# Appendix: Work-biased path sampling and its optimal umbrella

## A.1 Premises and conventions

A classical system with microstate $x$ is in contact with a bath at temperature $T$, and $\beta=1/k_BT$. Its energy depends on a control parameter that is driven through a fixed sequence $\lambda_0,\dots,\lambda_n$. We write $H_j(x)$ for the energy at $\lambda_j$ and take each partition function $Z_j=\int dx\,e^{-\beta H_j(x)}$ to be finite. The quantity to be computed is the free-energy difference $\Delta F=-\beta^{-1}\ln(Z_n/Z_0)$. Work counts as positive when it is done on the system. There are four premises.

1. The initial state $x_0$ is drawn from the canonical density $e^{-\beta H_0}/Z_0$.
2. In step $j$ the parameter is first changed from $\lambda_{j-1}$ to $\lambda_j$ at fixed $x_{j-1}$. The state then moves to $x_j$ by a normalised Markov kernel $K_j(x_j|x_{j-1})$ that preserves the canonical density at $\lambda_j$, so that $\int dx\,K_j(x'|x)\,e^{-\beta H_j(x)}=e^{-\beta H_j(x')}$.
3. The work has a probability density, so that any single value, in particular $W=\Delta F$, has probability zero.
4. Estimates are formed from $N$ independent paths. Sampling schemes are compared at equal $N$, in the limit of large $N$.

A path $X=(x_0,\dots,x_n)$ has the probability density and the work

$$
P[X]=\frac{e^{-\beta H_0(x_0)}}{Z_0}\prod_{j=1}^{n}K_j(x_j|x_{j-1}),\qquad
W[X]=\sum_{j=1}^{n}\left[H_j(x_{j-1})-H_{j-1}(x_{j-1})\right].\tag{A1}
$$

Angle brackets without a subscript denote averages over $P[X]$, which we call the unbiased ensemble.

## A.2 The work identity

Let $W_j$ be the work accumulated in the first $j$ steps, and let $f_j(x)$ be the density of $x_j$ when each path carries the additional weight $e^{-\beta W_j}$. By premise 1, $f_0=e^{-\beta H_0}/Z_0$. Step $j$ multiplies the weight by the exponential of the work increment and then propagates the state:

$$
f_j(x')=\int dx\,K_j(x'|x)\,e^{-\beta[H_j(x)-H_{j-1}(x)]}\,f_{j-1}(x).\tag{A2}
$$

Suppose that $f_{j-1}=e^{-\beta H_{j-1}}/Z_0$. The factors containing $H_{j-1}$ then cancel, and premise 2 gives $f_j=e^{-\beta H_j}/Z_0$. By induction this form holds up to $j=n$. Integration of $f_n$ over the final state yields the Jarzynski equality,

$$
\langle e^{-\beta W}\rangle=\frac{Z_n}{Z_0}=e^{-\beta\Delta F}.\tag{A3}
$$

We introduce the reduced dissipated work $w$ and its exponential $u$, in terms of which Eq. (A3) is a normalisation condition:

$$
w=\beta(W-\Delta F),\qquad u=e^{-w},\qquad \langle u\rangle=1.\tag{A4}
$$

Premises 1 and 2 enter the rest of the derivation through Eq. (A4).

## A.3 The biased ensemble

An *umbrella* is a function $\psi[X]$ of the path that is positive with probability one and has a finite mean $\langle\psi\rangle$. It defines the biased ensemble

$$
P_\psi[X]=\frac{\psi[X]\,P[X]}{\langle\psi\rangle},\tag{A5}
$$

whose averages we write as $\langle\cdots\rangle_\psi$. Multiplying $\psi$ by a positive constant leaves $P_\psi$ unchanged. The sampling is called work-biased when $\psi$ depends on the path through $W$.

A Monte Carlo move that preserves $P_\psi$ can be built without knowledge of $\langle\psi\rangle$. Let a new path $X'$ be proposed with a probability $q(X'|X)$ that obeys detailed balance with respect to $P$, and let it be accepted with probability $\min(1,\psi[X']/\psi[X])$. The probability flux from $X$ to $X'$ is then proportional to $P[X]\,q(X'|X)\min(\psi[X],\psi[X'])$. This expression is symmetric in the two paths, so detailed balance holds with respect to $P_\psi$.

To remove the bias, consider any path function $A$ with a finite unbiased mean. Since $\psi$ is positive with probability one, it cancels in the average of $A/\psi$:

$$
\left\langle\frac{A}{\psi}\right\rangle_\psi=\int dX\,\frac{\psi P}{\langle\psi\rangle}\,\frac{A}{\psi}=\frac{\langle A\rangle}{\langle\psi\rangle}.\tag{A6}
$$

We apply this once with $A=e^{-\beta W}$ and once with $A=1$. The unknown normalisation drops out of the quotient, and Eq. (A3) gives

$$
e^{-\beta\Delta F}=\frac{\langle e^{-\beta W}/\psi\rangle_\psi}{\langle 1/\psi\rangle_\psi}.\tag{A7}
$$

Every umbrella thus represents the same $\Delta F$, and we are free to choose $\psi$ so as to reduce the statistical error.

## A.4 The variance of the estimate

For $N$ independent paths from $P_\psi$, with works $W_i$ and umbrella values $\psi_i$, replacing the averages in Eq. (A7) by sample means defines the estimator

$$
\Delta\hat F=-\frac1\beta\ln\frac{\sum_{i=1}^N e^{-\beta W_i}/\psi_i}{\sum_{i=1}^N 1/\psi_i}.\tag{A8}
$$

Numerator and denominator are computed from the same paths and are correlated. To include this correlation we define

$$
D=\frac{u-1}{\psi},\qquad Y=\frac1\psi,
$$

and denote their sample means by $\bar D$ and $\bar Y$. The quotient in Eq. (A8), multiplied by $e^{\beta\Delta F}$, is the sample mean of $u/\psi=Y+D$ divided by $\bar Y$. Hence, for any $N$,

$$
\beta(\Delta\hat F-\Delta F)=-\ln\left(1+\frac{\bar D}{\bar Y}\right).\tag{A9}
$$

The moments that we need follow from Eq. (A6) with $A=1$, $A=u-1$ and $A=(u-1)^2/\psi$:

$$
\langle Y\rangle_\psi=\frac1{\langle\psi\rangle},\qquad
\langle D\rangle_\psi=0,\qquad
\langle D^2\rangle_\psi=\frac1{\langle\psi\rangle}\left\langle\frac{(u-1)^2}{\psi}\right\rangle.\tag{A10}
$$

The mean of $D$ vanishes by Eq. (A4). By the law of large numbers, $\bar Y\to1/\langle\psi\rangle$ and $\bar D\to0$. The ratio $r=\bar D/\bar Y$ therefore tends to zero, and $\Delta\hat F$ converges to $\Delta F$.

Assume now that $\langle D^2\rangle_\psi$ is finite. By the central limit theorem, $\sqrt N\,\bar D$ tends in distribution to a normal variable of mean zero and variance $\langle D^2\rangle_\psi$. We write Eq. (A9) as

$$
\sqrt N\,\beta(\Delta\hat F-\Delta F)=-\frac{\ln(1+r)}{r}\,\frac{1}{\bar Y}\,\sqrt N\,\bar D .
$$

The factor $\ln(1+r)/r$ tends to 1 and the factor $1/\bar Y$ tends to $\langle\psi\rangle$. By Slutsky's theorem, factors that converge in probability to constants may be replaced by those constants in the limiting distribution. The left side consequently tends to a normal variable of mean zero and variance $\langle\psi\rangle^2\langle D^2\rangle_\psi$, which by Eq. (A10) is

$$
V[\psi]\equiv N\operatorname{var}(\beta\Delta\hat F)=\langle\psi\rangle\left\langle\frac{\left(e^{-\beta(W-\Delta F)}-1\right)^2}{\psi}\right\rangle.\tag{A11}
$$

Here and below, the variance of the estimate means that of the limiting normal distribution. Both averages in Eq. (A11) are unbiased ones, and $V$ is unchanged when $\psi$ is rescaled. A standard error $\varepsilon\,k_BT$ in $\Delta\hat F$ corresponds to

$$
N=\frac{V}{\varepsilon^2}\tag{A12}
$$

paths. For $\psi=1$ we recover unbiased sampling, with $V=\langle u^2\rangle-1$.

## A.5 The optimal umbrella

We apply the Cauchy–Schwarz inequality $\langle gh\rangle^2\le\langle g^2\rangle\langle h^2\rangle$ to $g=\sqrt\psi$ and $h=|u-1|/\sqrt\psi$. The product $gh=|u-1|$ does not contain the umbrella, while the right side is Eq. (A11). Thus

$$
V[\psi]\ge\langle|u-1|\rangle^2 .\tag{A13}
$$

Equality holds if and only if $g$ and $h$ are proportional with probability one, which means $\psi\propto|u-1|$. The optimal umbrella and the least variance are therefore

$$
\psi^*\propto\left|e^{-\beta(W-\Delta F)}-1\right|,\qquad
V^*=\left\langle\left|e^{-\beta(W-\Delta F)}-1\right|\right\rangle^2.\tag{A14}
$$

This function meets the conditions of the derivation. It vanishes at $W=\Delta F$, which has probability zero by premise 3. Its mean is finite, since $\langle|u-1|\rangle\le\langle u\rangle+1=2$. For $\psi=|u-1|$ the variable $D$ equals $\pm1$, so its second moment is finite as well. The minimisation ran over all path functions, and the minimiser depends on the path through $W$. No dependence on other features of the path can lower $V$ further.

To bound $V^*$, we split $u-1$ into its positive and negative parts. With $(z)_+=\max(z,0)$, the condition $\langle u-1\rangle=0$ says that the two parts have the same mean:

$$
m\equiv\langle(1-u)_+\rangle=\langle(u-1)_+\rangle,\qquad \langle|u-1|\rangle=2m.\tag{A15}
$$

Because $u$ is positive, $(1-u)_+<1$, and so $m<1$. It follows that

$$
V^*=4m^2<4\tag{A16}
$$

for every work distribution allowed by the premises, however large the dissipation. Equation (A15) also shows that the optimal ensemble gives probability one half to paths with $W<\Delta F$ and one half to paths with $W>\Delta F$.

## A.6 Umbrellas built on a trial free energy

The optimal umbrella contains the unknown $\Delta F$. Suppose that a trial value $\Delta F_t$ is fixed before sampling, with reduced error $\delta=\beta(\Delta F_t-\Delta F)$, and set $c=e^\delta$. Then $e^{-\beta(W-\Delta F_t)}=cu$.

Direct substitution in Eq. (A14) gives $\psi=|cu-1|$, which vanishes like $|w-\delta|$ at $w=\delta$. For $\delta\ne0$ the numerator $(u-1)^2$ in Eq. (A11) is nonzero at that point. If the work density is continuous and positive there, the integrand behaves like $1/|w-\delta|$ and $V$ diverges logarithmically. In the optimal umbrella itself, the zero of $\psi$ is cancelled by the zero of the numerator.

The umbrella $\psi_\delta=1+cu$ has no zero, and its ratio to $|cu-1|$ tends to 1 in both tails of the work distribution. Its mean is $1+c$. Expanding the product $(1+u/c)(1+cu)$ verifies the identity

$$
\frac{(u-1)^2}{1+cu}=1+\frac uc-\frac{(1+c)^2}{c}\,\frac{u}{1+cu}.
$$

We average this with $\langle u\rangle=1$, multiply by $1+c$, and use $(1+c)^2/c=4\cosh^2(\delta/2)$. The result is

$$
V[\psi_\delta]=4\cosh^2\frac\delta2\left[1-\left\langle\frac{(1+c)\,u}{1+cu}\right\rangle\right]<4\cosh^2\frac\delta2 ,\tag{A17}
$$

where the inequality holds because the remaining average is positive. This bound is set by the error of the trial value and is independent of the dissipation. For $\delta=0$ it coincides with the bound in Eq. (A16).

## A.7 Gaussian work

We now add the premise that $W$ is normally distributed in the unbiased ensemble, with variance $\sigma^2$, and define $s=\beta^2\sigma^2$. The variable $w$ is then normal with variance $s$, and $\langle e^{-w}\rangle=\exp(-\langle w\rangle+s/2)$. Equation (A4) fixes its mean at $\langle w\rangle=s/2$, so its density is

$$
p(w)=\frac{1}{\sqrt{2\pi s}}\exp\left[-\frac{(w-s/2)^2}{2s}\right].\tag{A18}
$$

Completing the square gives, for any real $a$,

$$
e^{-aw}p(w)=M(a)\,p(w+as),\qquad M(a)=\langle e^{-aw}\rangle=e^{sa(a-1)/2}.\tag{A19}
$$

### Exponential umbrellas

Take $\psi=e^{-a\beta W}$. This umbrella requires no knowledge of $\Delta F$, and it differs from $e^{-aw}$ by a constant factor, which drops out of $V$. By Eq. (A19), the biased distribution of $w$ is normal with variance $s$ and mean $s(1/2-a)$. Expanding $(u-1)^2=u^2-2u+1$ in Eq. (A11), we obtain

$$
\begin{aligned}
V(a)&=M(a)\left[M(2-a)-2M(1-a)+M(-a)\right]\\
&=e^{s(1-a)^2}-2e^{-sa(1-a)}+e^{sa^2}.
\end{aligned}\tag{A20}
$$

The first term is the second moment of $e^{-\beta W}/\psi$ in the biased ensemble, divided by its squared mean. The last term is the same quantity for $1/\psi$, and the middle term comes from their product. At $a=0$ the denominator of Eq. (A8) does not fluctuate, and at $a=1$ the numerator does not. Both choices give

$$
V(0)=V(1)=e^s-1.\tag{A21}
$$

To find the best exponent, we put $a=1/2+d$. Equation (A20) becomes

$$
V=2e^{sd^2}\left[e^{s/4}\cosh(sd)-e^{-s/4}\right].
$$

Both factors are positive and increase with $|d|$, so the minimum lies at $a=1/2$ for every $s>0$. For this exponent the biased work distribution is centred on $\Delta F$, and

$$
\psi=e^{-\beta W/2},\qquad
e^{-\beta\Delta\hat F}=\frac{\sum_i e^{-\beta W_i/2}}{\sum_i e^{\beta W_i/2}},\qquad
V(1/2)=4\sinh\frac s4 .\tag{A22}
$$

### The optimal umbrella

Equation (A19) with $a=1$ gives $e^{-w}p(w)=p(w+s)=p(-w)$. Since $u<1$ corresponds to $w>0$, the constant $m$ of Eq. (A15) is

$$
m=\int_0^\infty\left[p(w)-p(-w)\right]dw=\Phi\left(\frac{\sqrt s}{2}\right)-\Phi\left(-\frac{\sqrt s}{2}\right)=\operatorname{erf}\sqrt{\frac s8},
$$

where $\Phi$ is the standard normal distribution function. Therefore

$$
V^*=4\operatorname{erf}^2\sqrt{\frac s8}.\tag{A23}
$$

As $s\to0$, the variances (A21) and (A22) both behave as $s$, while $V^*$ behaves as $2s/\pi$. As $s\to\infty$, the unbiased variance grows as $e^s$, that of the best exponential umbrella grows as $2e^{s/4}$, and $V^*$ tends to 4.

## A.8 Illustration: a dragged silica bead

We model a silica bead in a liquid as an overdamped particle with coordinate $x$ and friction coefficient $\gamma$. It is held in a harmonic trap $U=\tfrac12\kappa(x-vt)^2$ whose centre moves at constant speed $v$ from $t=0$ to $t=\tau$. The bead starts in equilibrium with the trap at rest and obeys

$$
\gamma\dot x=-\kappa(x-vt)+\sqrt{2\gamma k_BT}\,\xi(t),\tag{A24}
$$

where $\xi$ is Gaussian white noise with zero mean and $\langle\xi(t)\xi(t')\rangle=\delta(t-t')$, the Dirac delta function. Translating the trap leaves the partition function unchanged, so $\Delta F=0$.

Let $y=x-vt$ and $\tau_r=\gamma/\kappa$. The mean of $y$ satisfies $d\langle y\rangle/dt=-\langle y\rangle/\tau_r-v$ and starts at zero. The deviation from the mean is an Ornstein–Uhlenbeck process that starts in its stationary distribution. Hence

$$
\langle y(t)\rangle=-v\tau_r\left(1-e^{-t/\tau_r}\right),\qquad
\operatorname{cov}[y(t),y(t')]=\frac{k_BT}{\kappa}\,e^{-|t-t'|/\tau_r}.
$$

The work is $W=\int_0^\tau(\partial U/\partial t)\,dt=-\kappa v\int_0^\tau y\,dt$. As a linear functional of a Gaussian process, it is normally distributed. Integrating the mean over one time and the covariance over both times gives

$$
\langle W\rangle=\gamma v^2\left[\tau-\tau_r\left(1-e^{-\tau/\tau_r}\right)\right],\qquad
\sigma^2=2k_BT\,\langle W\rangle.\tag{A25}
$$

Thus $s=2\beta\langle W\rangle$ and $\langle w\rangle=s/2$. This continuous-time model satisfies Eqs. (A4) and (A18), and the variance formulas above apply to it.

We take $T$ = 300 K and a pulling time $\tau$ = 100 ms. The assumed parameters of the model are a bead radius $R$ = 0.5 µm, a viscosity $\eta$ = 0.001 Pa s and a trap stiffness $\kappa$ = 1 pN/µm. For a rigid sphere with no slip in creeping flow, Stokes' law $\gamma=6\pi\eta R$ gives $\gamma$ = 9.42 × 10⁻⁹ kg/s and $\tau_r$ = 9.42 ms. By Eq. (A25), the chosen value $s$ = 16 is reached at $v$ = 6.23 µm/s. The trap then travels 0.623 µm, and the work has mean 8.0 $k_BT$ and standard deviation 4.0 $k_BT$.

The integrand of $\langle u\rangle$ is $p(-w)$, so half of this average comes from paths with $w<-s/2$. In the unbiased ensemble these paths have probability $\Phi(-\sqrt s)$ = 3.17 × 10⁻⁵.

The table lists the model's variances and the sample sizes that Eq. (A12) assigns to a standard error of 0.1 $k_BT$. The average in Eq. (A17) is evaluated by quadrature over the density (A18).

| Umbrella | Equation | $V$ | $N$ |
|---|---|---|---|
| $1$ (unbiased) | (A21) | 8.89 × 10⁶ | 8.89 × 10⁸ |
| $e^{-\beta W/2}$ | (A22) | 109 | 1.09 × 10⁴ |
| $\psi_\delta$ with $\delta$ = 2 | (A17) | 8.60 | 860 |
| $\psi_\delta$ with $\delta=0$ | (A17) | 3.73 | 373 |
| $\psi^*$ (optimal) | (A23) | 3.64 | 364 |

The umbrella $e^{-\beta W/2}$ reduces the number of independent paths by a factor of 8.14 × 10⁴ without any knowledge of $\Delta F$. The optimal umbrella gains a further factor of 30.0, and by Eq. (A13) no umbrella gains more. Comparison of the bound (A17) with Eq. (A22) shows that $\psi_\delta$ has a smaller variance than the best exponential umbrella whenever $\cosh^2(\delta/2)\le\sinh(s/4)$. For this bead, that condition is met by any trial free energy within 4.67 $k_BT$ of $\Delta F$.

Compared with unbiased sampling, the umbrellas gain little when $s$ is small and many orders of magnitude when it is large, as the plot of $V$ against $s$ for Gaussian work shows. The unbiased variance and that of $e^{-\beta W/2}$ grow without limit, whereas that of $\psi_\delta$ at fixed $\delta$ = 2 stays below its bound of 9.52 and $V^*$ levels off towards 4. The vertical line marks the bead, $s$ = 16, where the curves take the values in the table.

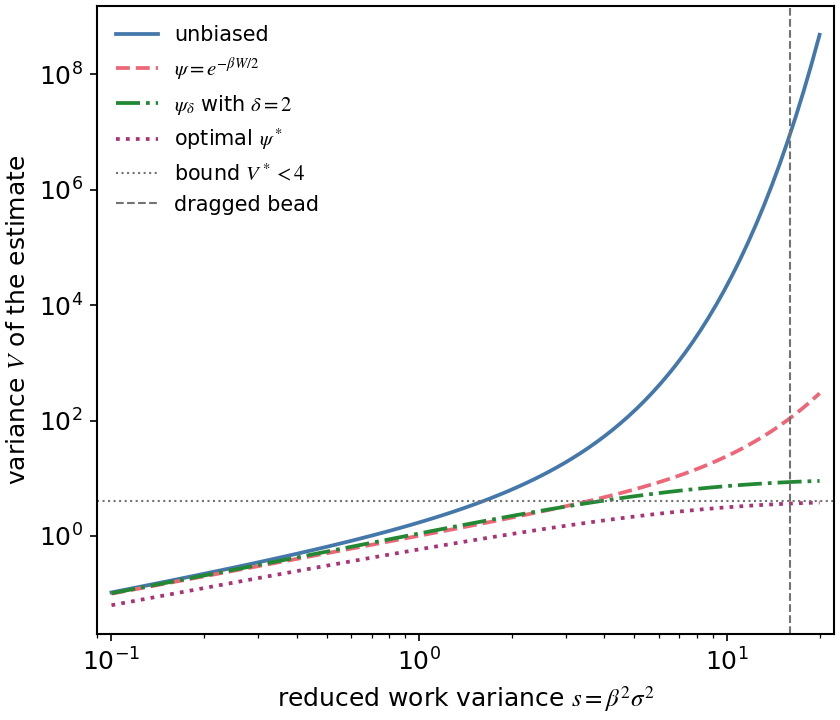

